\section*{Chord lengths and the upset rate of a convex volume}

\textbf{Student:} I have a DRAM junction volume, a cube of edge 1 $\mu$m, in interplanetary space. Particles arrive from everywhere. Why should the upset rate have a prefactor $S/4$ rather than $S$?

\textbf{Lecturer:} Conventions first. Let $K$ be a convex body of volume $V$ and surface $S$. The flux is uniform and isotropic over the full sphere of directions. Let $f(L)\,dL$ be the omnidirectional flux with LET between $L$ and $L+dL$: particles per area and time, summed over all directions. The flux per steradian is then $f/4\pi$. LET is energy loss per length divided by the density $\rho$.

A particle with chord $s$ in $K$ deposits $\rho L s$. With energy $w$ per electron--hole pair and elementary charge $e>0$, it frees the charge $e\rho L s/w$. An upset needs more than the critical charge $Q_c$, so
\begin{equation}
s > x_L, \qquad x_L=\frac{wQ_c}{e\rho L}. \label{eq:threshold}
\end{equation}
The claim is
\begin{equation}
R=\frac{S}{4}\int_0^\infty f(L)\,P(s>x_L)\,dL, \qquad \langle s\rangle=\frac{V}{S/4}. \label{eq:claim}
\end{equation}

\textbf{Student:} ``Chord distribution'' is vague. Do I draw a random point inside and a random direction through it?

\textbf{Lecturer:} No. $P(s>x)$ is the fraction of particles crossing $K$ whose chord exceeds $x$. At equal speed, a long chord keeps its particle inside for longer, so a random interior point would favour chords in proportion to $s$.

\subsection*{First derivation: count entries at the surface}

\textbf{Lecturer:} Take a surface element $dS$ with inward unit normal $\mathbf n$. Particles with direction $\mathbf\Omega$ enter through it when $\mathbf\Omega\cdot\mathbf n>0$, at the rate
\begin{equation}
\frac{f(L)\,dL}{4\pi}\,(\mathbf\Omega\cdot\mathbf n)\,d\Omega\,dS. \label{eq:entry}
\end{equation}
The cosine is there because a tilted element presents a smaller area to the beam. Integrate it over the inward hemisphere:
\begin{equation}
\int_{\mathbf\Omega\cdot\mathbf n>0}(\mathbf\Omega\cdot\mathbf n)\,d\Omega
=2\pi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi. \label{eq:hemi}
\end{equation}
The total entry rate is therefore $(S/4)f\,dL$.

\textbf{Student:} So one factor of two is the missing outward hemisphere, and the other is the mean cosine?

\textbf{Lecturer:} Yes: the mean of $\cos\theta$ over a hemisphere is $\pi/2\pi=1/2$. If your spectrum is given per steradian, the prefactor becomes $\pi S$.

Now let $\ell(\mathbf r,\mathbf\Omega)$ be the chord that starts at entry point $\mathbf r$. By definition,
\begin{equation}
P(s>x)=\frac{1}{\pi S}\int dS\int_{\mathbf\Omega\cdot\mathbf n>0}
(\mathbf\Omega\cdot\mathbf n)\,H(\ell-x)\,d\Omega, \label{eq:P}
\end{equation}
where $H$ is the unit step. Multiply the entry rate by $P(s>x_L)$ and integrate over $L$. That is the rate in Eq.~(\ref{eq:claim}).

\textbf{Student:} And the mean chord?

\textbf{Lecturer:} Fix $\mathbf\Omega$. Each entry element starts a column of cross-section $(\mathbf\Omega\cdot\mathbf n)\,dS$ and length $\ell$. These columns fill $K$ once, so their volumes add to $V$. Integrating over all directions multiplies $V$ by $4\pi$, and the normalisation $1/(\pi S)$ in Eq.~(\ref{eq:P}) then gives $\langle s\rangle=V/(S/4)$.

\subsection*{Second derivation: compare two snapshots}

\textbf{Student:} Can I get there without following particles in from the surface?

\textbf{Lecturer:} Photograph the interior twice. Take particles in one LET slice with common speed $v$. Their number density is $f\,dL/v$. The second photograph comes after each has travelled a distance $t$. Define the direction-averaged overlap volume
\begin{equation}
C(t)=\frac{1}{4\pi}\int d\Omega\;
\mathrm{vol}\{\mathbf r\in K:\ \mathbf r+t\mathbf\Omega\in K\}. \label{eq:C}
\end{equation}
The expected number of particles inside in both photographs is $(f\,dL/v)\,C(t)$.

Now count the same particles by arrival time. Let $R_L(u)\,dL$ be the rate of passages with chord longer than $u$. A particle with chord $s>t$ appears in both photographs if it entered during a window of length $(s-t)/v$. Since
\begin{equation}
\max(s-t,0)=\int_t^\infty H(s-u)\,du,
\end{equation}
summing over arrivals gives
\begin{equation}
f(L)\,C(t)=\int_t^\infty R_L(u)\,du. \label{eq:balance}
\end{equation}
The speed has cancelled, so a slice with several speeds obeys the same equation. The right derivative is
\begin{equation}
R_L(t)=-f(L)\,C'(t). \label{eq:slope}
\end{equation}

\textbf{Student:} There is no surface area in that.

\textbf{Lecturer:} It enters through the slope at $t=0$. For fixed $\mathbf\Omega$, the points lost from the overlap lie within $t$ of their exit. Let $\mathbf m$ be the outward normal and $\ell'$ the chord traced back from the exit point. The lost volume is
\begin{equation}
\int_{\mathbf\Omega\cdot\mathbf m>0}(\mathbf\Omega\cdot\mathbf m)\,\min(t,\ell')\,dS.
\end{equation}
Divide by $t$ and let $t\to0$. The factor $\min(t,\ell')/t$ is bounded by 1 and tends to 1 wherever $\ell'>0$, so dominated convergence leaves $\int_{\mathbf\Omega\cdot\mathbf m>0}(\mathbf\Omega\cdot\mathbf m)\,dS$. Averaged over the full sphere, the positive part of $\mathbf\Omega\cdot\mathbf m$ is
\begin{equation}
\frac12\int_0^1\mu\,d\mu=\frac14,
\qquad\mbox{so}\qquad C'(0)=-\frac S4. \label{eq:initial}
\end{equation}
Hence $R_L(0)=fS/4$, and
\begin{equation}
P(s>t)=\frac{R_L(t)}{R_L(0)}=-\frac4S\,C'(t). \label{eq:PC}
\end{equation}
Upsets in the slice occur at rate $R_L(x_L)\,dL=(S/4)f\,P(s>x_L)\,dL$. Integrating over $L$ gives the claimed rate again.

For the mean, set $t=0$ in Eq.~(\ref{eq:balance}). Since $C(0)=V$ and $\int_0^\infty P(s>u)\,du=\langle s\rangle$, it reads $fV=f(S/4)\langle s\rangle$.

\subsection*{What each route assumes}

\textbf{Student:} Which premises are shared?

\textbf{Lecturer:} Both take a uniform, isotropic flux, straight tracks, and constant $L$, $\rho$ and $w$ along the chord. Both take all charge freed inside $K$, and none from outside, as collected. Each passage above $Q_c$ counts as one upset.

\begin{itemize}
\item \textbf{The surface route} needs the flux at the boundary and a normal at almost every surface point. Convexity ensures that a particle enters once. Neither speed nor a steady flux is needed: with a time-dependent $f$, the same count gives the instantaneous entry rate of particles that will cause upsets.
\item \textbf{The snapshot route} needs a mean flux that is steady in time, a constant speed for each particle inside $K$, and the density $f\,dL/v$ throughout $K$. Convexity ensures that a particle inside in both photographs stayed inside between them. The normal enters through the initial slope.
\end{itemize}

\subsection*{The cube}

\textbf{Student:} Then show me that they agree on my cube.

\textbf{Lecturer:} Let $a$ be the edge and $\tau=x/a\le1$. On the surface route, choose the entry face normal to $z$. A path of length $x$ stays inside for a fraction $(1-\tau|\Omega_x|)(1-\tau|\Omega_y|)$ of the entry points, so
\begin{equation}
P(s>x)=\frac1\pi\int_{\Omega_z>0}\Omega_z(1-\tau|\Omega_x|)(1-\tau|\Omega_y|)\,d\Omega
=1-\frac{8\tau}{3\pi}+\frac{\tau^2}{2\pi}. \label{eq:cube}
\end{equation}
By symmetry, every face gives the same result. On the snapshot route, the overlap is a box with edges $a(1-\tau|\Omega_i|)$. Averaging its volume over directions gives
\begin{equation}
C=a^3\left(1-\frac{3\tau}{2}+\frac{2\tau^2}{\pi}-\frac{\tau^3}{4\pi}\right).
\end{equation}
Differentiate with respect to $x=a\tau$ and multiply by $-4/S=-2/(3a^2)$. You recover Eq.~(\ref{eq:cube}).

\textbf{Student:} Why not give every particle the mean chord, $2a/3$, and skip the distribution?

\textbf{Lecturer:} Test it on a model cell. Assume $Q_c=$ 15 fC, $w=$ 3.6 eV and $\rho=$ 2.3 g/cm$^3$. The longest chord is $\sqrt3\,a$, so upsets require $L$ above 0.846 MeV\,cm$^2$/mg.

Assume also a spectrum $f\propto L^{-3}$ from $L_1=$ 3 to $L_2=$ 30 MeV\,cm$^2$/mg, zero elsewhere, with total omnidirectional flux $\Phi=$ 10⁻⁴ cm$^{-2}$\,s$^{-1}$. The largest threshold chord is $x_{L_1}=$ 0.488 $\mu$m, below $a$, so Eq.~(\ref{eq:cube}) covers the whole spectrum. With $\tau_1=x_{L_1}/a$ and $q=L_2/L_1$, integration gives
\begin{equation}
R=\frac{3a^2\Phi}{2}\left[1-\frac{16\tau_1}{9\pi}\,\frac{1-q^{-3}}{1-q^{-2}}
+\frac{\tau_1^2}{4\pi}\,(1+q^{-2})\right].
\end{equation}
The bracket is 0.740, and the model cell upsets at 1.11 × 10⁻¹² s$^{-1}$.

\textbf{Student:} And my shortcut?

\textbf{Lecturer:} The threshold $x_{L_1}$ also lies below $2a/3$, so your shortcut makes every crossing an upset and gives 1.50 × 10⁻¹² s$^{-1}$. That is too high for this model, because it turns the short chords near edges and corners into average ones.

The upset rate $R$ is plotted against the critical charge $Q_c$, with the full chord distribution and with your shortcut, for $a=$ 1 $\mu$m, $w=$ 3.6 eV, $\rho=$ 2.3 g/cm$^3$ and the same spectrum and flux. The full rate falls steadily as $Q_c$ grows, while the shortcut stays flat until $x_{L_1}$ reaches $2a/3$, at $Q_c=$ 20.5 fC. Beyond that the shortcut drops steeply and ends below the full rate, because it leaves out the chords longer than the mean.

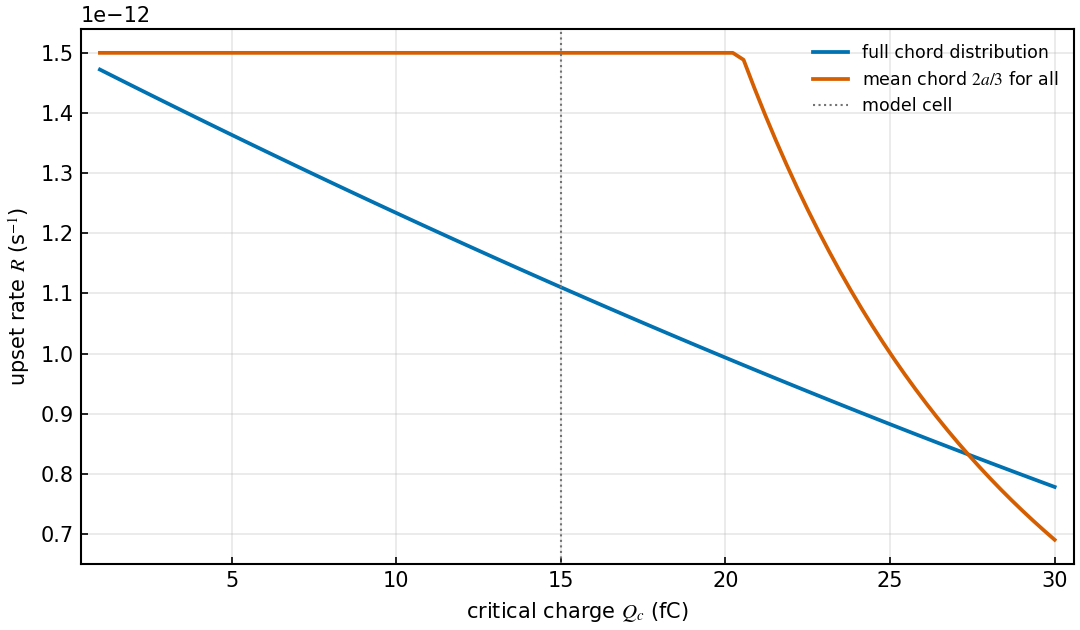

